# Effective mass and group velocity of planar-cavity polaritons

A polariton of a planar cavity is a superposition of a cavity photon and an exciton that share one in-plane wave vector $k$. With photon fraction $|C_k|^2$ and exciton fraction $|X_k|^2$, the lower polariton (LP) has the group velocity, band-bottom mass and ballistic length

$$
v_{\rm LP}=|C_k|^2v_c+|X_k|^2v_x,\qquad
\frac{1}{m_{\rm LP}}=\frac{|C_0|^2}{m_c}+\frac{|X_0|^2}{m_x},\qquad
\ell=\frac{v_{\rm LP}}{|C_k|^2\kappa+|X_k|^2\gamma}.
$$

The subscripts $c$ and $x$ mark the bare photon and the bare exciton, and $\kappa$ and $\gamma$ are their population decay rates. The first two formulas hold for lossless bands with a coupling that does not depend on $k$. The third takes the losses to first order. Two states per wave vector form the smallest basis in which the fractions can differ from 0 and 1, and in that basis all three formulas follow from the roots of a quadratic equation.

## Premises and conventions

1. **Cavity.** Two parallel mirrors enclose a semiconductor platelet with a real, frequency-independent background index $n$. We keep one polarisation and one mode order, with a fixed wave number $k_z$ normal to the mirrors. For ideal mirrors a distance $d$ apart, the lowest order has $k_z=\pi/d$.
2. **Exciton.** The platelet has one parabolic exciton band of mass $m_x$.
3. **Symmetry.** The structure is uniform and isotropic in the plane. The in-plane wave vector is conserved, and nothing scatters a polariton from one wave vector to another.
4. **Coupling.** We use the rotating-wave approximation and a single excitation. The photon and the exciton of the same wave vector are coupled by a real energy $g>0$ that is independent of $k$.
5. **Loss.** Without coupling, the photon population decays as $e^{-\kappa t}$ and the exciton population as $e^{-\gamma t}$. Both rates are positive and independent of $k$. The amplitudes decay at half these rates.

Waves vary as $e^{i(kx-Et/\hbar)}$, with the $x$ axis along the direction of travel, and a prime means $d/dk$. For any band $E(k)$ the group velocity and the curvature mass along that direction are defined by

$$
v(k)=\frac{E'(k)}{\hbar},\qquad \frac{1}{M(k)}=\frac{E''(k)}{\hbar^2}.
$$

The effective mass is the value at zero wave vector, $m=M(0)$.

## The bare bands

The cavity frequency is $\omega_c(k)=(c/n)\sqrt{k_z^2+k^2}$. With the cutoff energy $E_0=\hbar\omega_c(0)=\hbar ck_z/n$, the two bare energies are

$$
E_c(k)=\sqrt{E_0^2+\left(\frac{\hbar ck}{n}\right)^2},\qquad
E_x(k)=E_{x0}+\frac{\hbar^2k^2}{2m_x}. \tag{1}
$$

Differentiating $E_c^2$ once gives $E_cE_c'=\hbar^2c^2k/n^2$, so the bare velocities are

$$
v_c=\frac{c}{n}\,\frac{k}{\sqrt{k_z^2+k^2}},\qquad v_x=\frac{\hbar k}{m_x}. \tag{2}
$$

A second derivative gives $E_c''=(\hbar c/n)^2E_0^2/E_c^3$. The curvature mass and the effective mass of the photon are therefore

$$
\frac{1}{M_c(k)}=\frac{1}{m_c}\left(\frac{E_0}{E_c}\right)^3,\qquad
m_c=\frac{n^2\hbar\omega_c(0)}{c^2}. \tag{3}
$$

Equivalently $m_c=n\hbar k_z/c$, so the photon mass is set by the index and the mirror spacing. Both bare bands have positive curvature at every $k$, and both velocities vanish at $k=0$.

## The two-state model

In the basis (photon, exciton), the lossless Hamiltonian at one wave vector is

$$
H(k)=\begin{pmatrix}E_c(k)&g\\ g&E_x(k)\end{pmatrix}. \tag{4}
$$

Define the detuning $\delta=E_c-E_x$ and the splitting $\Omega=\sqrt{\delta^2+4g^2}$. Both are energies, and their values at $k=0$ are written $\delta_0$ and $\Omega_0$. The characteristic equation $(E_c-E)(E_x-E)=g^2$ has the roots

$$
E_{\rm LP}=\frac{E_c+E_x}{2}-\frac{\Omega}{2},\qquad
E_{\rm UP}=\frac{E_c+E_x}{2}+\frac{\Omega}{2}, \tag{5}
$$

where UP is the upper polariton. Since $\Omega\ge 2g$, the branches do not cross.

Write the normalised lower eigenvector as $(C_k,X_k)$, with real components and $C_k>0$. The first row of the eigenvalue equation reads $\tfrac12(\Omega+\delta)C_k+gX_k=0$. Together with $4g^2=(\Omega+\delta)(\Omega-\delta)$ it gives $X_k^2/C_k^2=(\Omega+\delta)/(\Omega-\delta)$. Normalisation then fixes the Hopfield coefficients:

$$
|C_k|^2=\frac12\left(1-\frac{\delta}{\Omega}\right),\qquad
|X_k|^2=\frac12\left(1+\frac{\delta}{\Omega}\right),\qquad
C_kX_k=-\frac{g}{\Omega}. \tag{6}
$$

The lower polariton is more than half photon for $\delta<0$ and more than half exciton for $\delta>0$. The upper eigenvector is the orthogonal vector $(-X_k,C_k)$, in which the two fractions are exchanged.

### Group velocity

Because $g$ is constant, $\Omega'=\delta\,\delta'/\Omega$. Differentiating (5) gives

$$
E_{\rm LP}'=\frac{E_c'+E_x'}{2}-\frac{\delta}{2\Omega}\,(E_c'-E_x').
$$

The coefficients of $E_c'$ and $E_x'$ are the two fractions in (6). Hence

$$
v_{\rm LP}=|C_k|^2v_c+|X_k|^2v_x. \tag{7}
$$

No expansion in $k$ or $g$ was made, so (7) holds at every wave vector of the model. The weights are positive and add up to 1, which places $v_{\rm LP}$ between $v_x$ and $v_c$.

### Curvature and effective mass

The weights in (7) depend on $k$. From (6),

$$
\frac{d|C_k|^2}{dk}=-\frac{d|X_k|^2}{dk}=-\frac{2g^2}{\Omega^3}\,\hbar\,(v_c-v_x). \tag{8}
$$

Differentiating (7) and using $g^2/\Omega^2=|C_k|^2|X_k|^2$ gives

$$
\frac{1}{M_{\rm LP}(k)}=\frac{|C_k|^2}{M_c(k)}+\frac{|X_k|^2}{m_x}
-\frac{2|C_k|^2|X_k|^2\,(v_c-v_x)^2}{\Omega}. \tag{9}
$$

The first two terms are the weighted mean of the bare inverse masses. The last one, which we call the mixing term, comes from the change of composition along the branch. It is negative wherever the bare velocities differ, since by (8) the lower branch gains weight in the slower component as $k$ grows.

At $k=0$ both velocities vanish, and the mixing term vanishes with them:

$$
\frac{1}{m_{\rm LP}}=\frac{|C_0|^2}{m_c}+\frac{|X_0|^2}{m_x}. \tag{10}
$$

The effective mass thus lies between $m_c$ and $m_x$. At zero detuning it is $2m_cm_x/(m_c+m_x)$, and in the limit $m_x\to\infty$ it is $m_c/|C_0|^2$ at any detuning.

## Losses and the ballistic length

Premise 5 enters through the replacements $E_c\to E_c-i\hbar\kappa/2$ and $E_x\to E_x-i\hbar\gamma/2$ in (4). The detuning becomes $\delta-i\eta$, where

$$
\eta=\frac{\hbar(\kappa-\gamma)}{2}.
$$

We require $|\eta|<2g$. The quantity $(\delta-i\eta)^2+4g^2$ then has a positive real part at every $k$, and its principal square root defines a smooth lower branch:

$$
\tilde E=\frac{E_c+E_x}{2}-\frac{i\hbar(\kappa+\gamma)}{4}-\frac12\sqrt{(\delta-i\eta)^2+4g^2}. \tag{11}
$$

Consider a packet of lower-branch states, in the limit of a narrow spread of wave vectors around $k$. Each component evolves as $e^{-i\tilde Et/\hbar}$. By stationary phase the centre of the packet moves at the velocity $\tilde v$, while its population decays as $e^{-\tilde\Gamma t}$, with

$$
\tilde v=\frac{{\rm Re}\,\tilde E'}{\hbar},\qquad
\tilde\Gamma=-\frac{2\,{\rm Im}\,\tilde E}{\hbar},\qquad
\tilde\ell=\frac{\tilde v}{\tilde\Gamma}. \tag{12}
$$

The ballistic length $\tilde\ell$ is defined as the distance that the centre covers while the population falls by a factor $e$.

As a function of $\eta$, the square root in (11) has its branch points at $|\eta|=\Omega$. Its power series therefore converges for $|\eta|<2g$, and it gives

$$
\tilde E=E_{\rm LP}-\frac{i\hbar(\kappa+\gamma)}{4}+\frac{i\delta\,\eta}{2\Omega}
+\frac{g^2\eta^2}{\Omega^3}+\frac{ig^2\delta\,\eta^3}{\Omega^5}+O(\eta^4). \tag{13}
$$

Even powers of $\eta$ are real and odd powers are imaginary. To first order in the losses the velocity is still (7), and the decay rate is $\tfrac12(\kappa+\gamma)-\tfrac12(\kappa-\gamma)\delta/\Omega$. With (6), the first-order rate and length are

$$
\Gamma=|C_k|^2\kappa+|X_k|^2\gamma,\qquad
\ell=\frac{v_{\rm LP}}{|C_k|^2\kappa+|X_k|^2\gamma}. \tag{14}
$$

A stationary beam with $v_{\rm LP}>0$ gives the same length. Its energy is real, so its wave vector acquires an imaginary part $k_i$, fixed to first order by $i\hbar v_{\rm LP}k_i-i\hbar\Gamma/2=0$. The population along the beam then varies as $e^{-2k_ix}=e^{-x/\ell}$.

### The remainder

The next two terms of (13) give the leading corrections to the velocity and the rate:

$$
\tilde v-v_{\rm LP}\simeq-\frac{3g^2\eta^2\delta}{\Omega^5}(v_c-v_x),\qquad
\hbar(\tilde\Gamma-\Gamma)\simeq-\frac{2g^2\eta^3\delta}{\Omega^5}.
$$

For $k>0$ the relative correction to the length is, to leading order,

$$
\frac{\tilde\ell}{\ell}-1\simeq-\frac{g^2\eta^2\delta}{\Omega^5}
\left[\frac{3(v_c-v_x)}{v_{\rm LP}}-\frac{2\eta}{\hbar\Gamma}\right]. \tag{15}
$$

In two cases (14) has no remainder at all. For $\kappa=\gamma$ the loss is a multiple of the unit matrix and shifts both eigenvalues by the same imaginary constant. At resonance, $\delta=0$, the square root in (11) is the real number $\sqrt{4g^2-\eta^2}$, and its derivative with respect to $k$ is purely imaginary. Then $\tilde v=(v_c+v_x)/2$ and $\tilde\Gamma=(\kappa+\gamma)/2$, so $\tilde\ell=\ell$ for any $|\eta|<2g$.

### A bound on the length

Introduce the bare lengths $\ell_c=v_c/\kappa$ and $\ell_x=v_x/\gamma$. Equation (14) can be rearranged as

$$
\ell=\frac{|C_k|^2\kappa}{\Gamma}\,\ell_c+\frac{|X_k|^2\gamma}{\Gamma}\,\ell_x. \tag{16}
$$

The two weights are the probabilities of decay through each channel, and they add up to 1. The polariton length therefore lies between the two bare lengths at the same $k$. If $\ell_x<\ell_c$, mixing with the exciton shortens the range of the photon, even when it lengthens the lifetime.

## Numbers for a model platelet

All parameters in the following table are assumed. The results describe this model semiconductor platelet and no particular material.

| Assumed parameter | Value |
|---|---|
| Background index $n$ | 2.5 |
| Exciton energy $E_{x0}$ | 2.4 eV |
| Detuning $\delta_0$ | −40 meV |
| Coupling $g$ | 50 meV |
| Exciton mass $m_x/m_e$, with $m_e$ the electron mass | 0.25 |
| Photon loss $\hbar\kappa$ | 10 meV |
| Exciton loss $\hbar\gamma$ | 2 meV |

The cutoff is $E_0=$ 2.36 eV, which corresponds to $k_z=$ 29.9 µm⁻¹ and a mirror spacing of 105 nm. The loss asymmetry is $\eta=$ 4.0 meV, so the condition $|\eta|<2g$ is met.

### Masses

Equation (3) gives $m_c/m_e=$ 2.89 × 10⁻⁵. At $k=0$ the splitting is 107.7 meV and the photon fraction is 0.686. Equation (10) then gives $m_{\rm LP}/m_e=$ 4.209 × 10⁻⁵, and differentiating the eigenvalue (5) twice gives 4.209 × 10⁻⁵. The exciton makes up 31.4 % of the state, but its term supplies a fraction of 5.3 × 10⁻⁵ of the inverse mass.

Changing the mirror spacing at fixed $E_{x0}$ changes both the detuning and the photon mass:

| $\delta_0$ (meV) | $m_c/m_e$ | $\lvert C_0\rvert^2$ | $m_{\rm LP}/m_c$ |
|---|---|---|---|
| −100 | 2.81 × 10⁻⁵ | 0.854 | 1.17 |
| −40 | 2.89 × 10⁻⁵ | 0.686 | 1.46 |
| 0 | 2.94 × 10⁻⁵ | 1/2 | 2.00 |
| 100 | 3.06 × 10⁻⁵ | 0.146 | 6.82 |

Down the table the photon fraction falls and the polariton becomes heavier.

### Velocities and lengths

We return to $\delta_0=$ −40 meV, for which the bare bands cross at $k=$ 5.53 µm⁻¹. The next table uses (2), (6), (7) and (14). Its last column compares (14) with the length (12) obtained from the complex eigenvalue.

| $k$ (µm⁻¹) | $\delta$ (meV) | $\lvert C_k\rvert^2$ | $v_c$ (µm/ps) | $v_{\rm LP}$ (µm/ps) | $1/\Gamma$ (fs) | $\ell$ (µm) | $\tilde\ell/\ell-1$ (%) |
|---|---|---|---|---|---|---|---|
| 2 | −34.7 | 0.664 | 8.00 | 5.31 | 90.0 | 0.478 | 0.036 |
| 4 | −19.0 | 0.593 | 15.9 | 9.43 | 97.6 | 0.920 | 0.027 |
| 5.53 | 0 | 1/2 | 21.8 | 10.9 | 110 | 1.20 | 0 |
| 8 | 43.0 | 0.302 | 31.0 | 9.38 | 149 | 1.40 | −0.091 |
| 12 | 143 | 0.0903 | 44.7 | 4.04 | 242 | 0.976 | −0.11 |

The photon velocity rises with $k$ while the photon fraction falls. As a result $v_{\rm LP}$ passes through a local maximum of 11.0 µm/ps at $k=$ 5.93 µm⁻¹, where the right side of (9) changes sign.

The row $k=$ 8 µm⁻¹ lies beyond that point. There the weighted mean in (9) is 0.273 and the mixing term is −0.611, both in units of $1/m_c$. Their sum, −0.338, is negative, although both bare bands curve upward. A parabola with the mass (10) would give a velocity $\hbar k/m_{\rm LP}=$ 22.0 µm/ps in this row, against 9.38 µm/ps from (7).

The wave vector $k$ is varied in the figure, which compares $v_{\rm LP}$ from (7) with the bare velocities (2) and with $\hbar k/m_{\rm LP}$, at fixed $\delta_0=$ −40 meV and $g=$ 50 meV. The parabolic estimate holds only at small $k$. The polariton velocity peaks at $k=$ 5.93 µm⁻¹ and then falls away from the rising photon velocity toward the exciton velocity, which is indistinguishable from zero on this scale.

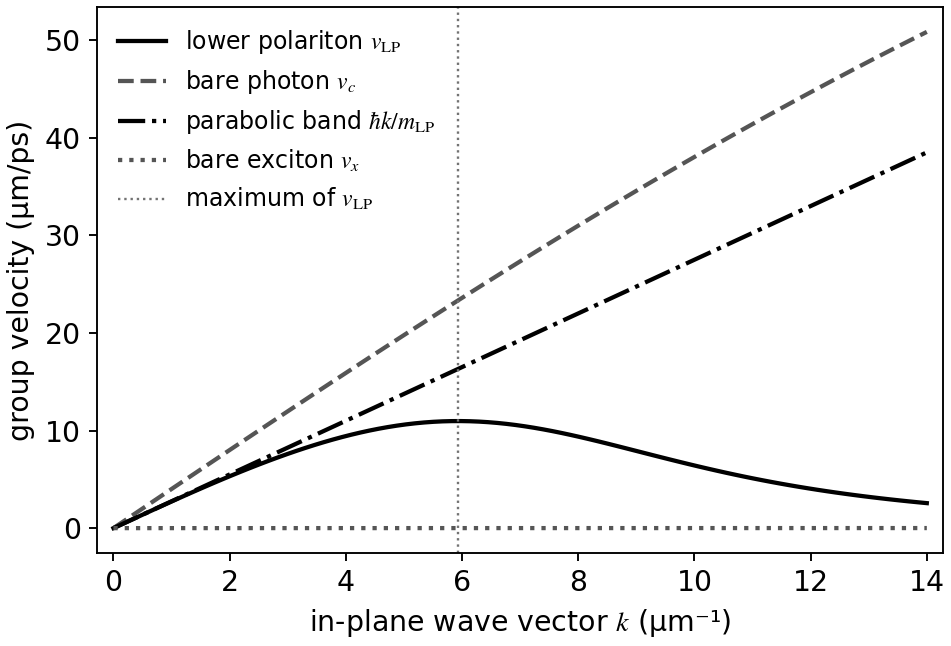

In the same row the bare photon has $\ell_c=$ 2.04 µm and the bare exciton has $\ell_x=$ 1.22 nm, and the polariton length lies between them, as (16) requires. The estimate (15) gives a relative correction of −0.0912 %, and the complex eigenvalue gives −0.0913 %.

Since $\kappa>\gamma$ and the photon fraction is falling, $\Gamma$ is still decreasing where the velocity peaks. The length therefore continues to grow past that point. It reaches its own local maximum of 1.40 µm at $k=$ 7.97 µm⁻¹.

## Comparison with the general statement

Let $H(k)$ be an $N\times N$ Hermitian matrix whose diagonal entries are smooth, even bare bands $\varepsilon_a(k)$ and whose off-diagonal couplings are independent of $k$. Take a nondegenerate eigenvalue $E_j$ with normalised eigenvector $|j\rangle$, and define the weights $w_a=|\langle a|j\rangle|^2$. Let $v_a$, $m_a$ and $\gamma_a$ be the velocity, effective mass and population decay rate of bare state $a$.

The Hellmann–Feynman theorem states that $E_j'=\langle j|H'|j\rangle$. Here $H'$ is diagonal, so

$$
v_j=\sum_a w_av_a. \tag{17}
$$

Second-order perturbation theory in a small step of $k$ gives the curvature:

$$
E_j''=\sum_a w_a\varepsilon_a''+2\sum_{l\ne j}\frac{|\langle l|H'|j\rangle|^2}{E_j-E_l}. \tag{18}
$$

Even bands have $H'(0)=0$, which removes the second sum at $k=0$. The losses add the diagonal perturbation $-i\hbar\gamma_a/2$, whose expectation value in $|j\rangle$ is the first-order shift of the eigenvalue. Hence

$$
\frac{1}{m_j}=\sum_a\frac{w_a(0)}{m_a},\qquad
\Gamma_j=\sum_a w_a\gamma_a,\qquad
\ell_j=\frac{v_j}{\Gamma_j}, \tag{19}
$$

with the last two relations valid to first order in the losses.

For $N=2$ the weights are $|C_k|^2$ and $|X_k|^2$, and (17) and (19) become (7), (10) and (14). The second sum in (18) has a single term, with

$$
\langle{\rm UP}|H'|{\rm LP}\rangle=-C_kX_k\,\hbar(v_c-v_x),\qquad E_{\rm LP}-E_{\rm UP}=-\Omega.
$$

After division by $\hbar^2$, this term is the mixing term of (9). The two-state model thus contains every kind of term in the general formulas, and (11) supplies in addition the dependence on the losses to all orders.

### Adding a third state

Add a second exciton band, assumed to lie 80 meV above the first, with an assumed coupling of 25 meV to the photon. It has the same mass as the first exciton and no direct coupling to it. Each exciton row of the eigenvalue equation gives the amplitude ratio $\langle a|j\rangle/\langle c|j\rangle=g_a/(E_j-\varepsilon_a)$, where $g_a$ is the coupling of exciton $a$ to the photon. The photon weight is therefore

$$
w_c=\left[1+\sum_{a=1}^{2}\frac{g_a^2}{(E_j-\varepsilon_a)^2}\right]^{-1}.
$$

For the lowest branch at $k=0$ this is 0.689. The table compares the weighted sums (17) and (19) with central differences of the lowest eigenvalue of the $3\times3$ matrix, taken with a step of 0.01 µm⁻¹.

| Quantity | From the weights | From the eigenvalue |
|---|---|---|
| $m_j/m_e$ | 4.189 × 10⁻⁵ | 4.189 × 10⁻⁵ |
| $v_j$ at $k=$ 4 µm⁻¹ (µm/ps) | 9.579 | 9.579 |

The third state changes the weights, and the same averaging rules hold with the new ones.

### Letting the coupling depend on the wave vector

If premise 4 is relaxed to a smooth, even function $g(k)$, the matrix $H'$ acquires off-diagonal entries. In the two-state model the Hellmann–Feynman theorem then gives

$$
v_{\rm LP}=|C_k|^2v_c+|X_k|^2v_x-\frac{2gg'}{\hbar\Omega}. \tag{20}
$$

Since $H'(0)$ still vanishes, the inverse mass (10) gains the single term $-2g(0)g''(0)/(\hbar^2\Omega_0)$.

As an example, assume $g(k)=g(0)\sqrt{E_0/E_c(k)}$, with $g(0)$ equal to the coupling used above. Then $g''(0)=-\hbar^2g(0)/(2m_cE_0)$, and

$$
\frac{1}{m_{\rm LP}}=\frac{|C_0|^2}{m_c}+\frac{|X_0|^2}{m_x}+\frac{g(0)^2}{\Omega_0E_0\,m_c}. \tag{21}
$$

For the model platelet the added term raises the inverse mass by 1.4 %, giving $m_{\rm LP}/m_e=$ 4.150 × 10⁻⁵ in place of 4.209 × 10⁻⁵.